# Binodal and spinodal of the regular solution

The **binodal** of a binary alloy is the curve in the composition–temperature plane that gives the compositions of two coexisting phases. The **spinodal** is the curve on which the second derivative of the homogeneous phase's free energy with respect to composition vanishes. Both curves follow from the four premises below. At each stop marked **Predict**, work out your own answer before reading on.

## 1. Premises and conventions

1. **Lattice.** A rigid lattice has $N$ sites, each with $z$ nearest neighbours and each holding one atom, A or B. The atom numbers are $N_A$ and $N_B$, the composition is $x=N_B/N$, and the limit $N\to\infty$ is taken at fixed $x$. The volume per site is a constant. At given pressure the Gibbs and Helmholtz free energies per site therefore differ by a constant, which we drop.
2. **Pair energies.** The energy is a sum over nearest-neighbour bonds, with values $e_{AA}$, $e_{BB}$ and $e_{AB}$ that are independent of composition and temperature. A lower value means a stronger bond.
3. **Random mixing.** Within a homogeneous phase, all arrangements of the atoms have the same probability, whatever their energy. This is the mean-field premise. These arrangements supply the whole entropy of the model.
4. **Additivity.** A sample may divide into macroscopic homogeneous regions. Its free energy is the sum of their free energies, with no interface or strain term. Equilibrium is the division of lowest free energy at fixed temperature and fixed atom numbers.

The temperature is $T>0$ and Boltzmann's constant is $k$. Energies and entropies written in lower case, apart from the bond energies, are per site. A prime denotes a derivative with respect to $x$ at fixed $T$.

## 2. The energy of a random mixture

> **Predict.** How many bonds does the lattice have, and what fraction of them joins unlike atoms?

Each site has $z$ bonds and each bond is shared by two sites, so there are $Nz/2$ bonds. Pick one of them. By premise 3, its first end holds A with probability $N_A/N$, and its second end then holds B with probability $N_B/(N-1)$. The opposite order is equally probable, so

$$p_{AB}=\frac{2N_AN_B}{N(N-1)}\;\longrightarrow\;2x(1-x).$$

The same counting gives $p_{AA}\to(1-x)^2$ and $p_{BB}\to x^2$. Multiplying each probability by its bond energy and by the $z/2$ bonds per site gives the mean energy

$$u=\frac z2\left[(1-x)^2e_{AA}+2x(1-x)\,e_{AB}+x^2e_{BB}\right].$$

> **Predict.** Separate $u$ into a part linear in $x$ and a part that vanishes for both pure components. Which combination of bond energies appears in the second part?

Insert the identities $(1-x)^2=(1-x)-x(1-x)$ and $x^2=x-x(1-x)$, and collect the terms that contain $x(1-x)$:

$$u=\frac z2\left[(1-x)\,e_{AA}+x\,e_{BB}\right]+Wx(1-x),\qquad W=z\left(e_{AB}-\frac{e_{AA}+e_{BB}}{2}\right).\tag{1}$$

The first term is the energy of pure A and pure B taken in the proportions $1-x$ and $x$. The second is the energy of mixing. Replacing one AA bond and one BB bond by two AB bonds changes the energy by $2W/z$, so $W>0$ means that unlike neighbours cost energy.

## 3. Entropy and free energy of mixing

The number of arrangements is $\Omega=N!/(N_A!\,N_B!)$. They are equally probable, so Boltzmann's formula gives the entropy $k\ln\Omega$. In Stirling's formula, $\ln n!=n\ln n-n+O(\ln n)$, the terms linear in $n$ cancel because $N_A+N_B=N$. This leaves

$$\ln\Omega=-N_A\ln\frac{N_A}{N}-N_B\ln\frac{N_B}{N}+O(\ln N).$$

Dividing by $N$ and taking the limit gives

$$s=-k\left[x\ln x+(1-x)\ln(1-x)\right].$$

> **Predict.** The free energy $u-Ts$ contains the linear term of Eq. (1). Can that term affect whether the sample separates?

Let a sample of overall composition $x_0$ divide into regions with compositions $x_i$ that occupy fractions $\phi_i$ of the sites. Conservation of sites and of B atoms requires

$$\sum_i\phi_i=1,\qquad \sum_i\phi_ix_i=x_0.\tag{2}$$

Any linear function $a+bx$ then has the average $a+bx_0$, whatever the division. The linear term thus cancels from every comparison of divisions. Removing it from $u-Ts$ leaves the **free energy of mixing**

$$g(x)=Wx(1-x)+kT\left[x\ln x+(1-x)\ln(1-x)\right].\tag{3}$$

By premise 4, equilibrium minimises $\bar g=\sum_i\phi_i\,g(x_i)$ subject to Eq. (2). The derivatives of $g$ for $0<x<1$ are

$$g'(x)=W(1-2x)+kT\ln\frac{x}{1-x},\qquad g''(x)=-2W+\frac{kT}{x(1-x)}.\tag{4}$$

## 4. The spinodal and the critical point

> **Predict.** Divide a homogeneous sample into equal halves with compositions $x_0+\delta$ and $x_0-\delta$. For small $\delta$, which derivative of $g$ decides whether the free energy falls?

In the Taylor expansion the odd powers of $\delta$ cancel between the halves:

$$\frac{g(x_0+\delta)+g(x_0-\delta)}{2}-g(x_0)=\frac12\,g''(x_0)\,\delta^2+O(\delta^4).$$

If $g''(x_0)<0$, an arbitrarily small difference of composition lowers the free energy, and the homogeneous state is **unstable**. If $g''(x_0)>0$, the function $g$ is strictly convex in an interval around $x_0$. Jensen's inequality for a strictly convex function then gives $\bar g>g(x_0)$ for every division into unequal compositions within that interval, and the state is **locally stable**.

The boundary between these cases is $g''=0$. By Eq. (4), the **spinodal** is

$$\boxed{x(1-x)=\frac{kT}{2W}}\tag{5}$$

For $W\le0$, Eq. (4) gives $g''>0$ at every composition, so there is neither a spinodal nor a separation. From here on we take $W>0$.

> **Predict.** What is the highest temperature at which Eq. (5) has a solution, and at which composition does that solution lie?

The left side equals $\tfrac14-(x-\tfrac12)^2$, whose maximum is $\tfrac14$ at $x=\tfrac12$. A solution therefore requires $kT/2W\le\tfrac14$. Equality defines the **critical point**:

$$\boxed{kT_c=\frac W2,\qquad x_c=\frac12}\tag{6}$$

For $T<T_c$ the right side of Eq. (5) is $T/4T_c$, and the two roots are

$$x_s^\pm=\frac12\left(1\pm\sqrt{1-\frac{T}{T_c}}\right).\tag{7}$$

Between them $g''<0$, and outside them $g''>0$.

For $T>T_c$ the curvature is positive everywhere, and at $T=T_c$ it is positive except at the single point $x=\tfrac12$. In both cases $g'$ increases strictly, so $g$ is strictly convex on the whole interval. By Jensen's inequality the homogeneous state is then the equilibrium at every composition.

## 5. The condition for coexistence

Now let $T<T_c$, and allow two phases whose compositions $x_1<x_2$ differ by a finite amount. The second phase occupies a fraction $\phi$ of the sites, with $0<\phi<1$.

> **Predict.** Minimise $\bar g$ over $x_1$, $x_2$ and $\phi$ at fixed $x_0$. What do the resulting conditions say about the tangents to $g$?

Introduce a Lagrange multiplier $\mu$ for the conservation of B atoms:

$$L=(1-\phi)\,g(x_1)+\phi\,g(x_2)-\mu\left[(1-\phi)x_1+\phi x_2-x_0\right].$$

Setting the derivatives with respect to $x_1$, $x_2$ and $\phi$ to zero gives, in turn,

$$(1-\phi)\left[g'(x_1)-\mu\right]=0,\qquad \phi\left[g'(x_2)-\mu\right]=0,\qquad g(x_2)-g(x_1)=\mu(x_2-x_1).$$

Since neither $\phi$ nor $1-\phi$ vanishes,

$$g'(x_1)=g'(x_2)=\frac{g(x_2)-g(x_1)}{x_2-x_1}.\tag{8}$$

Both tangents have the slope of the chord, so one straight line touches $g$ at both compositions. This is the **common-tangent condition**. Solving the constraint for $\phi$ gives the **lever rule**,

$$\phi=\frac{x_0-x_1}{x_2-x_1}.\tag{9}$$

> **Predict.** Equation (3) is unchanged when $x$ is replaced by $1-x$. What slope does a common tangent at two mirror-image compositions have?

The symmetry $g(1-x)=g(x)$ implies $g'(1-x)=-g'(x)$. For a pair with $x_2=1-x_1$ the chord is horizontal, so Eq. (8) is satisfied when $g'(x_1)=0$, which also makes $g'(x_2)=0$. With Eq. (4), this gives the equation of the **binodal**:

$$\boxed{\ln\frac{x}{1-x}=\frac{W}{kT}\,(2x-1)}\tag{10}$$

The root $x=\tfrac12$ exists at every temperature, but it gives $x_1=x_2$ and is excluded. Equation (8) expresses stationarity, so two things remain to be proved: that Eq. (10) has other roots, and that they give the lowest free energy of all divisions.

## 6. The binodal is the equilibrium

Define the reduced composition and temperature

$$m=2x-1,\qquad t=\frac{T}{T_c}=\frac{2kT}{W}.$$

Then $x/(1-x)=(1+m)/(1-m)$, whose logarithm is $2\operatorname{artanh}m$. Equation (4) becomes

$$g'=W\left(t\operatorname{artanh}m-m\right)=Wm\left[t\,h(m)-1\right],\tag{11}$$

where, for $\lvert m\rvert<1$,

$$h(m)=\frac{\operatorname{artanh}m}{m}=\sum_{n=0}^{\infty}\frac{m^{2n}}{2n+1}.\tag{12}$$

> **Predict.** Use the signs of the coefficients in Eq. (12) to count the positive roots of $t\,h(m)=1$.

All coefficients are positive, so $h$ increases strictly for $m>0$. It starts at $h(0)=1$ and diverges as $m\to1$. For each $0<t<1$ it therefore takes the value $1/t$ once, at a point $m_b$ given by

$$t=\frac{m_b}{\operatorname{artanh}m_b},\qquad x_b^\pm=\frac{1\pm m_b}{2}.\tag{13}$$

By Eq. (11), $g'$ is negative for $0<m<m_b$ and positive for $m_b<m<1$. Together with the symmetry, this shows that $g$ takes its least value $g_{\min}$ at the two compositions $x_b^\pm$ and nowhere else.

The widths of the two curves at a given temperature follow from Eqs. (13) and (7):

$$x_b^+-x_b^-=m_b,\qquad x_s^+-x_s^-=m_s=\sqrt{1-t}.$$

> **Predict.** Compare Eq. (12) with a geometric series. Which width is larger?

For $0<m<1$, comparison term by term gives $h(m)<\sum_n m^{2n}=1/(1-m^2)$. At $m=m_b$ this reads $1/t<1/(1-m_b^2)$, or $m_b^2>1-t$. Hence $m_s<m_b$: the spinodal lies inside the binodal at every temperature below $T_c$.

The equilibrium state now follows in two cases.

**Inside the binodal**, $x_b^-<x_0<x_b^+$. Every division has $\bar g\ge g_{\min}$, with equality when all regions have composition $x_b^-$ or $x_b^+$. Equation (9) supplies such a division with $0<\phi<1$. It is therefore the equilibrium, and it lies below the homogeneous state by $g(x_0)-g_{\min}$ per site.

**On or outside the binodal.** By symmetry it suffices to take $x_0\ge x_b^+$. Let $\ell(x)=g(x_0)+g'(x_0)(x-x_0)$ be the tangent at $x_0$. For $x\ge x_b^+$ the function $g$ is convex, because $m_b>m_s$, and so $g\ge\ell$ there. The slope of $\ell$ is not negative, so for $x<x_b^+$ we have

$$\ell(x)\le\ell(x_b^+)\le g_{\min}\le g(x).$$

Thus $g\ge\ell$ at all compositions. Averaging with Eq. (2) gives $\bar g\ge\ell(x_0)=g(x_0)$, so no division lowers the free energy.

A state that is locally stable but is not the equilibrium is called **metastable**. With $m_0=2x_0-1$, the results combine as follows.

| Range | Homogeneous state | Equilibrium |
|---|---|---|
| $\lvert m_0\rvert\ge m_b$ | stable | one phase |
| $m_s<\lvert m_0\rvert<m_b$ | metastable | two phases |
| $\lvert m_0\rvert<m_s$ | unstable | two phases |

## 7. The two widths near the critical point

Put $\tau=1-t$, so that $m_s=\sqrt\tau$. Since $h$ increases strictly from $h(0)=1$, the width $m_b$ also tends to zero as $\tau\to0$.

> **Predict.** Both widths vanish at $T_c$. Does their ratio tend to zero, to one, or to a number in between?

Equation (12) begins $h=1+m^2/3+m^4/5+O(m^6)$. Its reciprocal is

$$\frac1h=1-\frac{m^2}{3}+\left(\frac19-\frac15\right)m^4+O(m^6).$$

Equation (13) states that $t=1/h(m_b)$, so

$$\tau=\frac{m_b^2}{3}+\frac{4m_b^4}{45}+O(m_b^6).$$

Rearrange this as $m_b^2=3\tau-\tfrac{4}{15}m_b^4+O(m_b^6)$, and insert the leading value $m_b^2=3\tau$ on the right:

$$m_b^2=3\tau-\frac{12}{5}\tau^2+O(\tau^3),\qquad m_b=\sqrt{3\tau}\left[1-\frac25\tau+O(\tau^2)\right].$$

Both widths therefore vanish as $\tau^{1/2}$, and their ratio is

$$\boxed{\frac{m_s}{m_b}=\frac{1}{\sqrt3}\left[1+\frac25\tau+O(\tau^2)\right]}\tag{14}$$

The factor 3 can be traced in Eq. (11), which expands to $g'/W=-\tau m+tm^3/3+O(m^5)$. The binodal is a zero of this expression, so $m^2=3\tau$ to leading order. The spinodal is a zero of its derivative. Differentiating $m^3$ cancels the denominator 3 and gives $m^2=\tau$.

> **Predict.** Equation (14) approaches $1/\sqrt3$ from above. Can the ratio fall below that value at a lower temperature?

Multiply Eq. (12) by $1-m^2/3$. For $n\ge1$ the coefficient of $m^{2n}$ in the product is $\frac{1}{2n+1}-\frac{1}{3(2n-1)}$, which vanishes at $n=1$. Combining the fractions gives

$$\left(1-\frac{m^2}{3}\right)h(m)=1+\sum_{n=2}^{\infty}\frac{4(n-1)}{3(4n^2-1)}\,m^{2n}>1\qquad(0<m<1).$$

At $m=m_b$ this says $1-m_b^2/3>t$, or $m_b^2<3\tau=3m_s^2$. Together with $m_s<m_b$, it proves

$$\frac1{\sqrt3}<\frac{m_s}{m_b}<1.\tag{15}$$

The spinodal (5), the binodal (10) and the bounds (15) hold under premises 1–4 for $W>0$ and $0<T<T_c$. Equation (14) is the expansion of the ratio as $T$ approaches $T_c$ from below.

## 8. Numerical illustration: a model Au–Pt contact alloy

Let A be gold and B be platinum, so that $x$ is the platinum fraction. Assume a face-centred cubic lattice with $z$ = 12, and assume that the top of the miscibility gap lies at $T_c$ = 1530 K. All the results below belong to the regular-solution model with these assumed parameters.

Equation (6) gives $W=2kT_c$ = 0.264 eV per site, or 25.4 kJ/mol. By Eq. (1), an Au–Pt bond of the model lies $W/z$ = 22.0 meV above the mean of an Au–Au bond and a Pt–Pt bond.

Hold the alloy at $T$ = 1200 K, where $t$ = 0.7843. Equation (7) gives the spinodal width $m_s$ = 0.464, with branches at 0.268 and 0.732. Solving Eq. (13) numerically gives the binodal width $m_b$ = 0.732, with coexisting compositions 0.134 and 0.866.

> **Predict.** Three homogeneous samples at this temperature have $x_0$ = 0.10, 0.20 and 0.40. Classify each as stable, metastable or unstable.

- The sample with $x_0$ = 0.10 lies outside the binodal. It is stable and remains one phase.
- The sample with $x_0$ = 0.20 lies between the binodal and the spinodal, with $g''$ = 0.119 eV. It is metastable. By Eq. (9), its equilibrium has a fraction 0.090 of the sites in the platinum-rich phase. By Eq. (3), separation lowers its free energy by 0.58 meV per site.
- The sample with $x_0$ = 0.40 lies inside the spinodal, with $g''$ = −0.0965 eV. It is unstable. Its equilibrium has a platinum-rich fraction of 0.363, and separation lowers its free energy by 3.8 meV per site.

The same steps at four temperatures give the table below. The platinum-rich branches are $x_b^+=1-x_b^-$ and $x_s^+=1-x_s^-$.

| $T$ (K) | $\tau$ | $x_b^-$ | $x_s^-$ | $m_s/m_b$ | $(1+2\tau/5)/\sqrt3$ |
|---|---|---|---|---|---|
| 900 | 0.4118 | 0.043 | 0.179 | 0.7016 | 0.6724 |
| 1200 | 0.2157 | 0.134 | 0.268 | 0.6342 | 0.6272 |
| 1450 | 0.0523 | 0.306 | 0.386 | 0.5898 | 0.5894 |
| 1520 | 0.0065 | 0.430 | 0.460 | 0.5789 | 0.5789 |

Each ratio $m_s/m_b$ lies within the bounds (15). As the temperature rises through the four rows, the ratio falls towards $1/\sqrt3$ = 0.5774, and at 1520 K it exceeds that limit by 0.26 percent.

The temperature $T$ on the binodal, Eq. (13), and on the spinodal, Eq. (5), is plotted against the platinum fraction $x$ for $T_c$ = 1530 K. The two curves touch only at the critical point, and the homogeneous alloy is stable above the binodal, metastable between the curves and unstable below the spinodal. The three samples at 1200 K, with $x_0$ = 0.10, 0.20 and 0.40, fall in these three regions in turn.

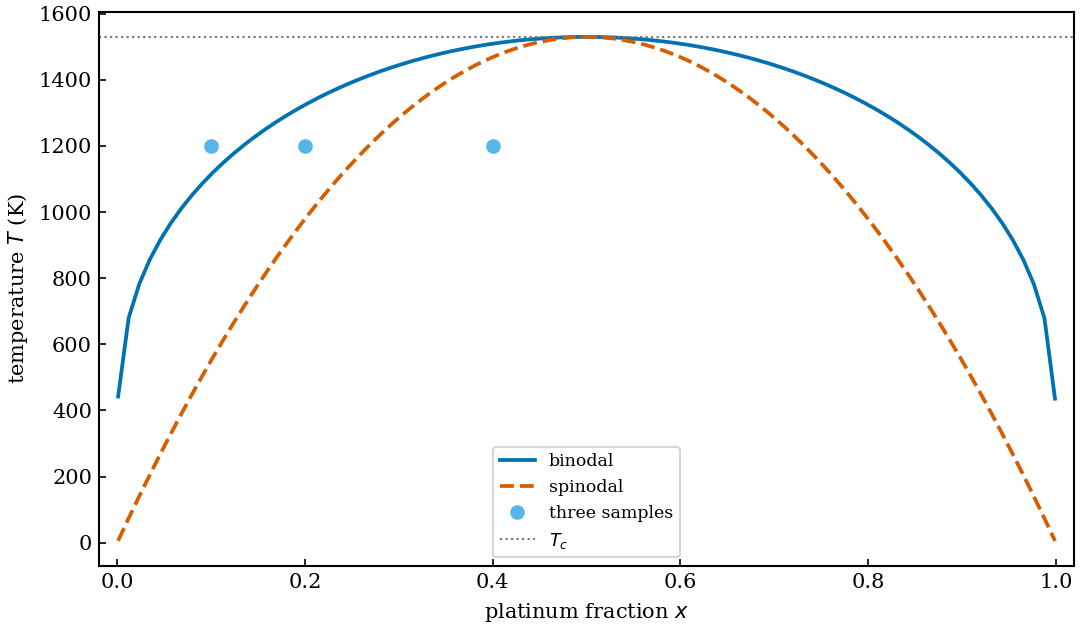

